**Closed-form Green's function of a transversely isotropic solid**

**Premises and conventions**

An infinite, homogeneous, linearly elastic solid has its axis of elastic symmetry along z, which is also direction 3. Strains are small, and the body is in static equilibrium. The strain is ε_ij = (∂_i u_j + ∂_j u_i)/2, and Hooke's law reads

σ11 = C11 ε11 + C12 ε22 + C13 ε33
σ22 = C12 ε11 + C11 ε22 + C13 ε33
σ33 = C13 (ε11 + ε22) + C33 ε33
σ12 = 2 C66 ε12, σ13 = 2 C44 ε13, σ23 = 2 C44 ε23

with C66 = (C11 − C12)/2. The strain energy is taken to be positive definite, which means C44 > 0, C11 > |C12| and C33 (C11 + C12) > 2 C13².

The Green's function G_ij(r) is the displacement along i at r caused by a unit force along j at the origin, with G → 0 at infinity. A force F therefore gives u_i = G_ij F_j, where repeated indices are summed. Greek indices α, β take the values 1 and 2. Further, ρ² = x² + y² and n_α = x_α/ρ. The Fourier convention is

G(r) = ∫ d³k/(2π)³ exp(i k·r) Ĝ(k), k = (q1, q2, kz), q² = q1² + q2².

**Step 1. The equilibrium equation in Fourier space**

Equilibrium under a force density f requires −∂_j σ_ij = f_i. Insert u = U exp(i k·r). Rotational symmetry about z allows the in-plane wave vector to be turned along x, so that k = (q, 0, kz). Then

ε11 = i q U1, ε22 = 0, ε33 = i kz U3,
2ε12 = i q U2, 2ε13 = i (kz U1 + q U3), 2ε23 = i kz U2,

each multiplied by the exponential. The left side of the equilibrium equation becomes K U, with the following components:

(K U)1 = (C11 q² + C44 kz²) U1 + (C13 + C44) q kz U3
(K U)2 = (C66 q² + C44 kz²) U2
(K U)3 = (C13 + C44) q kz U1 + (C44 q² + C33 kz²) U3

A unit point force has the Fourier transform 1, so Ĝ = K⁻¹. The transverse component U2 is decoupled from the other two, and the determinant factorises:

det K = (C66 q² + C44 kz²) D,
D = (C11 q² + C44 kz²)(C44 q² + C33 kz²) − (C13 + C44)² q² kz²
 = C11 C44 q⁴ + M q² kz² + C33 C44 kz⁴,
M = C11 C33 − C13² − 2 C13 C44.

Inverting the 2 × 2 block and turning back to a general in-plane direction gives

Ĝ_αβ = (q_α q_β/q²) (C44 q² + C33 kz²)/D + (δ_αβ − q_α q_β/q²)/(C66 q² + C44 kz²)
Ĝ_α3 = Ĝ_3α = −(C13 + C44) q_α kz/D
Ĝ_33 = (C11 q² + C44 kz²)/D

**Step 2. Roots and partial fractions**

Write D = C33 C44 (kz² + v1² q²)(kz² + v2² q²). Comparing coefficients gives

v1² + v2² = M/(C33 C44), v1² v2² = C11/C33,

v²_{1,2} = [M ± √(M² − 4 C11 C33 C44²)]/(2 C33 C44).

The transverse factor is C44 (kz² + v3² q²), with v3² = C66/C44.

For real k ≠ 0 and U ≠ 0, the quadratic form U†K U is proportional to the strain energy of a non-zero strain. Hence K is positive definite and D > 0. No v_i² can then be zero or a negative real number, because D would vanish at the real value kz² = −v_i² q². Each v_i can therefore be chosen with positive real part. The numbers v1² and v2² are either both positive or complex conjugates, so in both cases v1 v2 = √(C11/C33) with the positive root.

Let v1 ≠ v2 and Δ = C33 C44 (v1² − v2²). Partial fractions in kz² give

(C11 q² + C44 kz²)/D = Σ a_i/(kz² + v_i² q²),
 a1 = (C44 v1² − C11)/Δ, a2 = (C11 − C44 v2²)/Δ

(C44 q² + C33 kz²)/D = Σ b_i/(kz² + v_i² q²),
 b1 = (C33 v1² − C44)/Δ, b2 = (C44 − C33 v2²)/Δ

1/D = [1/(kz² + v2² q²) − 1/(kz² + v1² q²)]/(Δ q²)

with sums over i = 1, 2. The case v1 = v2 is obtained as the limit of the final formulas, since Ĝ depends continuously on the elastic constants.

**Step 3. Return to real space**

Take z ≠ 0 first. For v with positive real part, closing the contour in the complex kz plane gives

∫ dkz/(2π) exp(i kz z)/(kz² + v² q²) = exp(−v q|z|)/(2 v q).

Applying −i ∂/∂z yields the transform with an additional factor kz:

kz/(kz² + v² q²) → (i/2) sgn(z) exp(−v q|z|).

The in-plane integral is done in polar coordinates. Let q̂ = (q1, q2)/q, and let ⟨…⟩ be the average over its direction. With Bessel functions J_n of argument qρ,

⟨exp(i q·ρ)⟩ = J0
⟨q̂_α exp(i q·ρ)⟩ = i n_α J1
⟨q̂_α q̂_β exp(i q·ρ)⟩ = ½ δ_αβ (J0 + J2) − n_α n_β J2

The last line follows from symmetry, which permits the two tensors δ_αβ and n_α n_β. Their coefficients are fixed by the trace, J0, and by the component along n, −J0″ = (J0 − J2)/2.

The radial integrals are standard Laplace transforms. With R_i = √(ρ² + v_i² z²), the root having positive real part,

∫₀^∞ J_n(qρ) exp(−v_i q|z|) dq = (R_i − v_i|z|)ⁿ/(ρⁿ R_i).

Since ρ² = (R_i − v_i|z|)(R_i + v_i|z|), the case n = 2 equals t_i/R_i, where

t_i = (R_i − v_i|z|)/(R_i + v_i|z|).

The measure d²q/(2π)² contributes q dq/(2π) and the directional average. Its factor q cancels the 1/q of the kz integral, so that

1/(kz² + v_i² q²) → 1/(4π v_i R_i)
(q_α q_β/q²)/(kz² + v_i² q²) → [½ δ_αβ (1 + t_i) − n_α n_β t_i]/(4π v_i R_i)

For the mixed component, the same steps give

q_α kz/[q² (kz² + v_i² q²)] → −sgn(z) n_α (1 − v_i|z|/R_i)/(4πρ).

In the difference that forms 1/D, the two terms 1 cancel.

**Step 4. The closed form**

Collecting the pieces gives the complete tensor:

G_33 = (1/4π) Σ_{i=1,2} a_i/(v_i R_i)

G_α3 = G_3α = (C13 + C44) x_α z/(4π ρ² Δ) · (v1/R1 − v2/R2)

G_αβ = (1/4π) Σ_{i=1,2} [b_i/(v_i R_i)] [½ δ_αβ (1 + t_i) − n_α n_β t_i]
 + [1/(4π C44 v3 R3)] [½ δ_αβ (1 − t3) + n_α n_β t3]

The three scaled radii R1, R2 and R3 carry the whole dependence on distance. Values in the plane z = 0 with ρ > 0, and on the axis ρ = 0 with z ≠ 0, follow by continuity.

**Step 5. The symmetry axis and the basal plane**

On the axis, R_i = v_i|z| and t_i = 0. The sums needed are Σ a_i/v_i² and Σ b_i/v_i². By the partial fractions of Step 2, these are the values of (C11 q² + C44 kz²)/D and (C44 q² + C33 kz²)/D at kz = 0 and q = 1, namely 1/C44 and 1/C11. The transverse term contributes 1/(C44 v3²) = 1/C66. Therefore

G_33(0, 0, z) = 1/(4π C44 |z|)
G_11(0, 0, z) = G_22(0, 0, z) = (1/C11 + 1/C66)/(8π |z|)

and G_α3 vanishes there. The first result contains C44 alone, while the second does not contain it.

In the plane z = 0, R_i = ρ. Inserting a1 and a2 and cancelling the factor v1 − v2 gives

Σ a_i/v_i = [C44 + C11/(v1 v2)]/[C33 C44 (v1 + v2)].

With v1 v2 = √(C11/C33), this becomes

G_33(ρ, z = 0) = [C44 + √(C11 C33)]/[4πρ C33 C44 (v1 + v2)].

An isotropic solid provides a check. With Lamé constants λ and μ, C11 = C33 = λ + 2μ, C13 = λ and C44 = μ, so that v1 = v2 = 1. The result is (λ + 3μ)/[8π μ (λ + 2μ) ρ], in agreement with Kelvin's solution.

If C13 = 0, then v1² + v2² = C11/C44, and

(v1 + v2)² = (C11/C44)(1 + 2s), s = C44/√(C11 C33).

The basal-plane result becomes

G_33(ρ, z = 0) = [(1 + s)/√(1 + 2s)] · 1/(4πρ √(C33 C44)).

As C44 → 0 at fixed C11 and C33, the first factor tends to 1. The response to a force along the axis then grows as 1/√C44 in the basal plane and as 1/C44 on the axis.

**Numerical illustration: graphite with a small C44**

Graphite is treated as an infinite continuum with its c axis along z. The compiled values are C11 = 1109 GPa, C12 = 139 GPa and C13 = 0 GPa (Savini 2010), and a bulk modulus B = 33.8 GPa (Ouyang 2019). The shear constant C44 = 4 GPa is an assumed model parameter.

The constant C33 is obtained by taking these values to describe one linear crystal. Under hydrostatic pressure P and with C13 = 0, Hooke's law gives ε11 = ε22 = −P/(C11 + C12) and ε33 = −P/C33. The relative volume change is −P/B, hence

1/B = 2/(C11 + C12) + 1/C33.

This yields C33 = 35.7 GPa. Also C66 = (C11 − C12)/2 = 485 GPa, so the assumed C44 is less than a hundredth of C66. The stability conditions stated at the outset are met. The roots are

v1 = 16.6, v2 = 0.335, v3 = 11.0.

Let a force F = 10⁻⁷ N act at the origin, and consider points at the distance d = 100 nm.

- Force along c, point on the c axis: u3 = F/(4π C44 d) = 0.0199 nm.
- Force along c, point in the basal plane: u3 = F G_33(d, z = 0) = 0.00666 nm.
- Force in the basal plane, point on the c axis: the displacement along the force is F (1/C11 + 1/C66)/(8π d) = 1.18 × 10⁻⁴ nm.

The first two displacements belong to the model with the assumed C44. The third follows from the compiled C11 and C12 and does not depend on that assumption. On the c axis, the model's response to a force along c exceeds the response to an equal force in the basal plane by the factor 2/[C44 (1/C11 + 1/C66)] = 169.

The shear constant C44 is varied in the plot of the three displacements, with F = 10⁻⁷ N, d = 100 nm and the other elastic constants held at the values above. As C44 decreases, the response to a force along c grows as 1/C44 on the c axis and more slowly, nearly as 1/√C44, in the basal plane. The response on the c axis to a force in the basal plane stays constant.

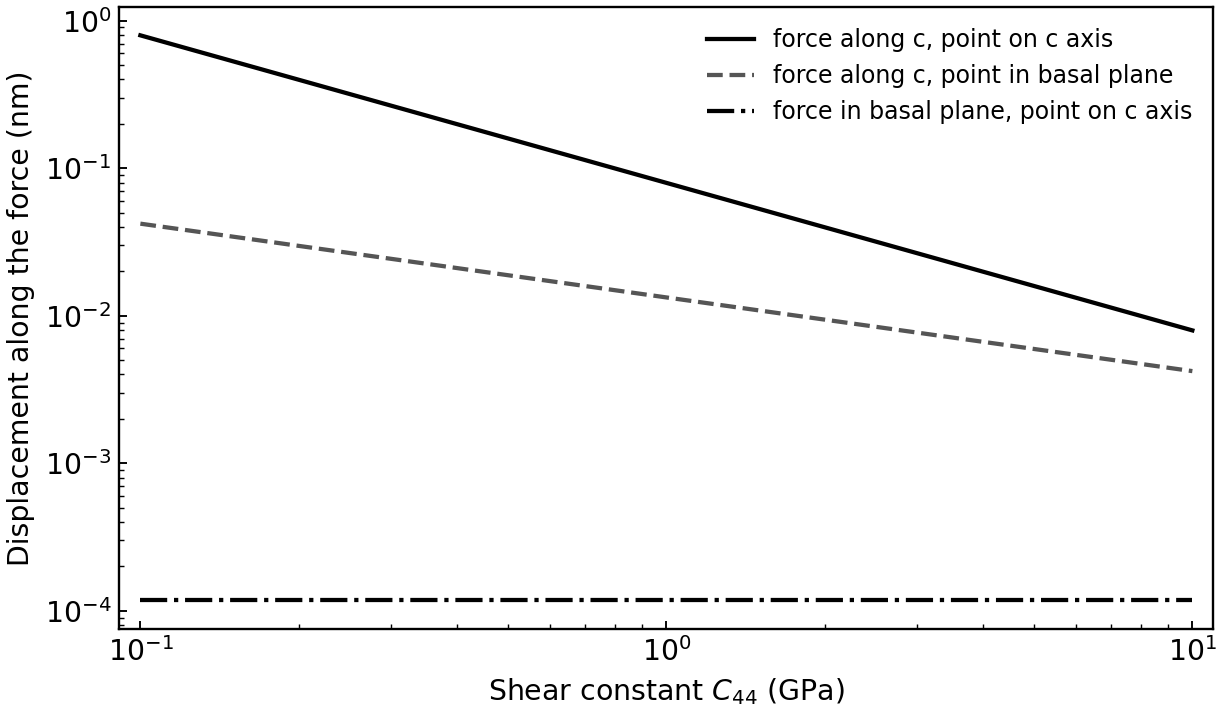

